# Vacuum pressure limit for active oxidation of silicon

## Problem

A silicon wafer is heated in vacuum to remove its oxide before epitaxy. The residual gas contains O₂ at a partial pressure of 10⁻⁸ Torr. Oxygen that reacts with bare silicon can leave as SiO vapour (active oxidation) or stay behind as SiO₂ (passive oxidation).

**Given conditions**

| Quantity | Symbol | Value |
|---|---|---|
| O₂ partial pressure | $p$ | 10⁻⁸ Torr |
| O₂ partial pressure during a leak | $p_L$ | 5 × 10⁻⁸ Torr |
| Gas temperature, set by the chamber walls | $T_g$ | 300 K |
| Wafer temperature | $T$ | 950 K |
| Hold time | $t$ | 600 s |
| Mass of O₂ | $m_{\mathrm{O_2}}$ | 31.998 amu |
| Mass of SiO | $m_{\mathrm{SiO}}$ | 44.084 amu |

**Assumed model parameters**

| Quantity | Symbol | Assumed value |
|---|---|---|
| Reactive sticking probability of O₂ on bare silicon | $S$ | 0.1 |
| Evaporation coefficient of SiO | $\beta$ | 0.2 |
| Reference temperature | $T_r$ | 1000 K |
| SiO pressure over Si and SiO₂ in equilibrium at $T_r$ | $p_r$ | 5 × 10⁻⁷ Torr |
| Reaction enthalpy per SiO molecule formed from Si and SiO₂ | $h$ | 3.5 eV |

All numerical results below belong to this model. Take $S$, $\beta$ and $h$ as independent of temperature.

**Premises.** The O₂ is an ideal gas with a Maxwell velocity distribution at $T_g$. All reacted oxygen leaves as SiO as long as the surface is free of oxide. Emitted SiO is pumped away and does not return. Si and SiO₂ are pure phases, and SiO₂ appears as soon as its formation is thermodynamically favoured.

**Tasks**

1. Derive the largest O₂ pressure $p_c(T)$ at which the surface stays free of oxide.
2. Decide whether the wafer is in the active regime at the pressure $p$.
3. Decide the same for the leak pressure $p_L$, and find the lowest wafer temperature for active oxidation at each of the two pressures.
4. Find the number of silicon atoms per unit area that the residual O₂ removes during the hold at pressure $p$.

## Solution

### 1. The threshold pressure

**Arrival of oxygen.** Let $n=p/(k_BT_g)$ be the number density of O₂ and $v$ the velocity component towards the wafer. The flux of molecules onto the surface is

$$
J=n\int_0^\infty v\sqrt{\frac{m_{\mathrm{O_2}}}{2\pi k_BT_g}}\;e^{-m_{\mathrm{O_2}}v^2/(2k_BT_g)}\,dv
=n\sqrt{\frac{k_BT_g}{2\pi m_{\mathrm{O_2}}}}
=\frac{p}{\sqrt{2\pi m_{\mathrm{O_2}}k_BT_g}} .
$$

**Required SiO flux.** A fraction $S$ of the arriving molecules reacts according to

$$
2\,\mathrm{Si}+\mathrm{O_2}\rightarrow 2\,\mathrm{SiO}.
$$

Each reacted O₂ molecule gives two SiO molecules. In the steady state without oxide, the surface must therefore emit

$$
J_{\mathrm{req}}=2SJ=\frac{2Sp}{\sqrt{2\pi m_{\mathrm{O_2}}k_BT_g}} .
$$

**Emission and equivalent pressure.** Describe the state of the surface by $p^*$, the pressure of SiO vapour at temperature $T$ with which it would be in equilibrium. In that equilibrium, emission balances condensation, and the condensing flux is $\beta$ times the arriving flux. The emission is taken to depend on the state of the surface alone, so it keeps this value when the vapour is pumped away:

$$
J_{\mathrm{em}}=\frac{\beta p^*}{\sqrt{2\pi m_{\mathrm{SiO}}k_BT}} .
$$

**Condition for oxide.** Let $p_{\mathrm{eq}}(T)$ be the SiO pressure at which Si, SiO₂ and SiO vapour coexist. For the reaction

$$
2\,\mathrm{SiO}\rightarrow\mathrm{Si}+\mathrm{SiO_2},
$$

the Gibbs energy change per SiO₂ unit is

$$
\Delta G=-2k_BT\ln\frac{p^*}{p_{\mathrm{eq}}} .
$$

It is negative for $p^*>p_{\mathrm{eq}}$, and oxide then appears. For $p^*<p_{\mathrm{eq}}$ the reverse reaction is favoured, and remaining SiO₂ in contact with silicon is unstable. The largest SiO flux compatible with an oxide-free surface is thus

$$
J_{\max}=\frac{\beta p_{\mathrm{eq}}(T)}{\sqrt{2\pi m_{\mathrm{SiO}}k_BT}} .
$$

**Threshold.** Setting $J_{\mathrm{req}}=J_{\max}$ and solving for the O₂ pressure gives

$$
\boxed{\,p_c(T)=\frac{\beta\,p_{\mathrm{eq}}(T)}{2S}\sqrt{\frac{m_{\mathrm{O_2}}\,T_g}{m_{\mathrm{SiO}}\,T}}\,}
$$

Oxidation is active for $p<p_c$ and passive for $p>p_c$. The ratio $T_g/T$ enters because the O₂ arrives at the gas temperature while the SiO leaves at the wafer temperature. For $T_g=T$ it drops out, and the square root contains the mass ratio alone.

**Equilibrium pressure.** The reaction $\mathrm{Si}+\mathrm{SiO_2}\rightarrow2\,\mathrm{SiO}$ has the equilibrium constant $K=(p_{\mathrm{eq}}/p^\circ)^2$, with $p^\circ$ the standard pressure, and the reaction enthalpy $2h$. The van 't Hoff equation gives

$$
\frac{d\ln K}{dT}=\frac{2h}{k_BT^2}
\quad\Rightarrow\quad
\frac{d\ln p_{\mathrm{eq}}}{dT}=\frac{h}{k_BT^2}.
$$

Integration from $T_r$ to $T$ at constant $h$ yields

$$
p_{\mathrm{eq}}(T)=p_r\exp\!\left[-\frac{h}{k_B}\left(\frac1T-\frac1{T_r}\right)\right].
$$

### 2. The wafer at the residual pressure

The exponent is governed by the dimensionless ratio $a=h/(k_BT_r)$ = 40.62. At $T$ = 950 K the equilibrium pressure is

$p_{\mathrm{eq}}$ = (5 × 10⁻⁷ Torr) × exp[−40.62 × (1000 K/950 K − 1)] = 5.90 × 10⁻⁸ Torr.

The other two factors of the threshold are

- $\beta/(2S)$ = 0.2/(2 × 0.1) = 1
- $\sqrt{m_{\mathrm{O_2}}T_g/(m_{\mathrm{SiO}}T)}$ = [(31.998 amu × 300 K)/(44.084 amu × 950 K)]$^{1/2}$ = 0.479

Their product with $p_{\mathrm{eq}}$ is

**$p_c$ = 2.82 × 10⁻⁸ Torr = 3.76 × 10⁻⁶ Pa.**

The residual pressure of 10⁻⁸ Torr lies below this limit, so the wafer is in the **active regime**. The margin is $p_c/p$ = 2.82.

The fluxes lead to the same decision. With $p$ = 1.33 × 10⁻⁶ Pa, the arriving O₂ flux is

$J$ = (1.33 × 10⁻⁶ Pa)/(3.72 × 10⁻²³ kg m s⁻¹) = 3.59 × 10¹⁶ m⁻² s⁻¹ = 3.59 × 10¹² cm⁻² s⁻¹.

The required and the largest possible SiO fluxes are

- $J_{\mathrm{req}}=2SJ$ = 7.17 × 10¹¹ cm⁻² s⁻¹
- $J_{\max}$ = 2.02 × 10¹² cm⁻² s⁻¹

The required flux is the smaller one. Since both pressures enter their fluxes linearly, $J_{\max}/J_{\mathrm{req}}=p_c/p$.

### 3. The leak and the lowest wafer temperatures

The leak pressure of 5 × 10⁻⁸ Torr exceeds $p_c$ = 2.82 × 10⁻⁸ Torr. At 950 K the leak therefore puts the wafer into the **passive regime**, and oxide forms.

To find the temperature limits, first establish the direction in which $p_c$ changes:

$$
\frac{d\ln p_c}{dT}=\frac{h}{k_BT^2}-\frac{1}{2T}.
$$

This is positive for $T<2h/k_B$ = 8.12 × 10⁴ K. In that range $p_c$ rises with temperature, so the active regime lies above the temperature $T_c$ at which $p_c(T_c)$ equals the O₂ pressure.

Write $x=T_r/T_c$ and $P=p_c(T_r)$. The threshold formula at $T_r$ gives $P$ = 2.33 × 10⁻⁷ Torr. For an O₂ pressure $p$ the condition becomes

$$
p=P\sqrt{x}\,e^{-a(x-1)} .
$$

Taking the logarithm and solving for the $x$ in the exponent gives

$$
x=1+\frac1a\left[\ln\frac Pp+\frac12\ln x\right].
$$

Both given pressures are smaller than $P$, so iterates that start at $x=1$ stay at or above 1. There the derivative of the right-hand side is $1/(2ax)$, which is at most $1/(2a)$ = 0.0123. Each step therefore reduces the error at least by this factor, and the iteration converges.

| Iterate of $T_c=T_r/x$ | O₂ at 10⁻⁸ Torr | O₂ at 5 × 10⁻⁸ Torr |
|---|---|---|
| first | 928.03 K | 963.46 K |
| second | 927.24 K | 963.03 K |
| third | 927.23 K | 963.03 K |

The lowest wafer temperatures for active oxidation are thus

- **$T_c$ = 927.2 K** at the residual pressure of 10⁻⁸ Torr
- **$T_c$ = 963.0 K** at the leak pressure of 5 × 10⁻⁸ Torr

The wafer temperature of 950 K lies between the two limits. This agrees with the active regime at the residual pressure and the passive regime during the leak. To keep the surface free of oxide during the leak, the wafer must be hotter than the second limit.

The O₂ pressure is plotted on a logarithmic scale against the wafer temperature, with the threshold $p_c(T)$ drawn for $T_g$ = 300 K, $S$ = 0.1, $\beta$ = 0.2 and $h$ = 3.5 eV. Oxidation is active below the curve and passive above it, and the curve crosses the two horizontal lines at the limits $T_c$. At the wafer temperature of 950 K the residual pressure lies below the curve and the leak pressure above it.

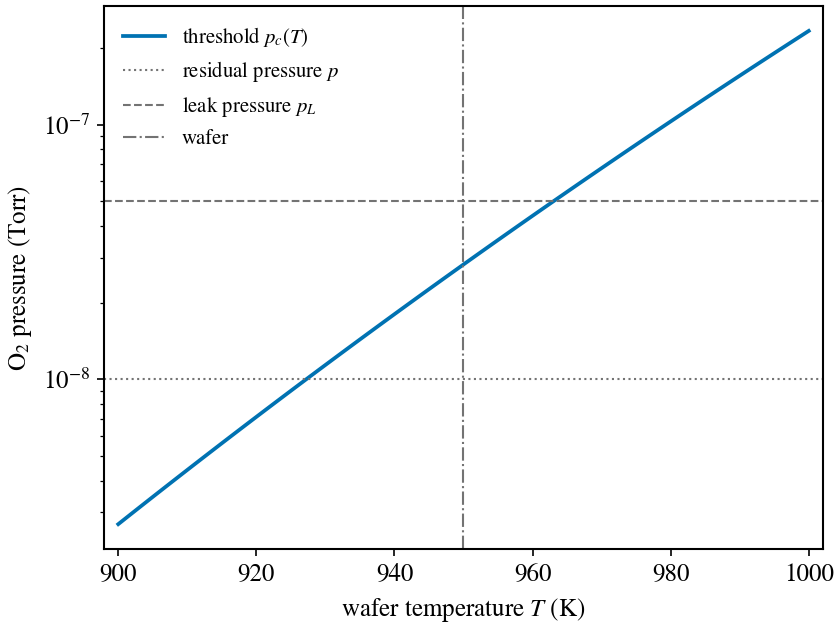

### 4. Silicon removed by the residual oxygen

At the residual pressure the bare surface is in the active regime, so the steady-state flux $J_{\mathrm{req}}$ applies. Each SiO molecule carries away one silicon atom. The loss per unit area during the hold is

$$
N_{\mathrm{Si}}=2SJt=\frac{2Sp\,t}{\sqrt{2\pi m_{\mathrm{O_2}}k_BT_g}} .
$$

With the numbers inserted,

$N_{\mathrm{Si}}$ = (7.17 × 10¹¹ cm⁻² s⁻¹) × (600 s) = **4.30 × 10¹⁴ cm⁻²**.

This counts the silicon removed by reaction with O₂ from a surface that is bare during the whole hold. Within the active regime the wafer temperature does not enter the result, because the supply of oxygen sets the rate and $S$ is constant.

## Results

| Quantity | Result |
|---|---|
| Threshold O₂ pressure at 950 K | 2.82 × 10⁻⁸ Torr |
| Regime at 10⁻⁸ Torr | active |
| Regime at 5 × 10⁻⁸ Torr | passive |
| Lowest temperature for active oxidation at 10⁻⁸ Torr | 927.2 K |
| Lowest temperature for active oxidation at 5 × 10⁻⁸ Torr | 963.0 K |
| Silicon removed in 600 s at 10⁻⁸ Torr | 4.30 × 10¹⁴ cm⁻² |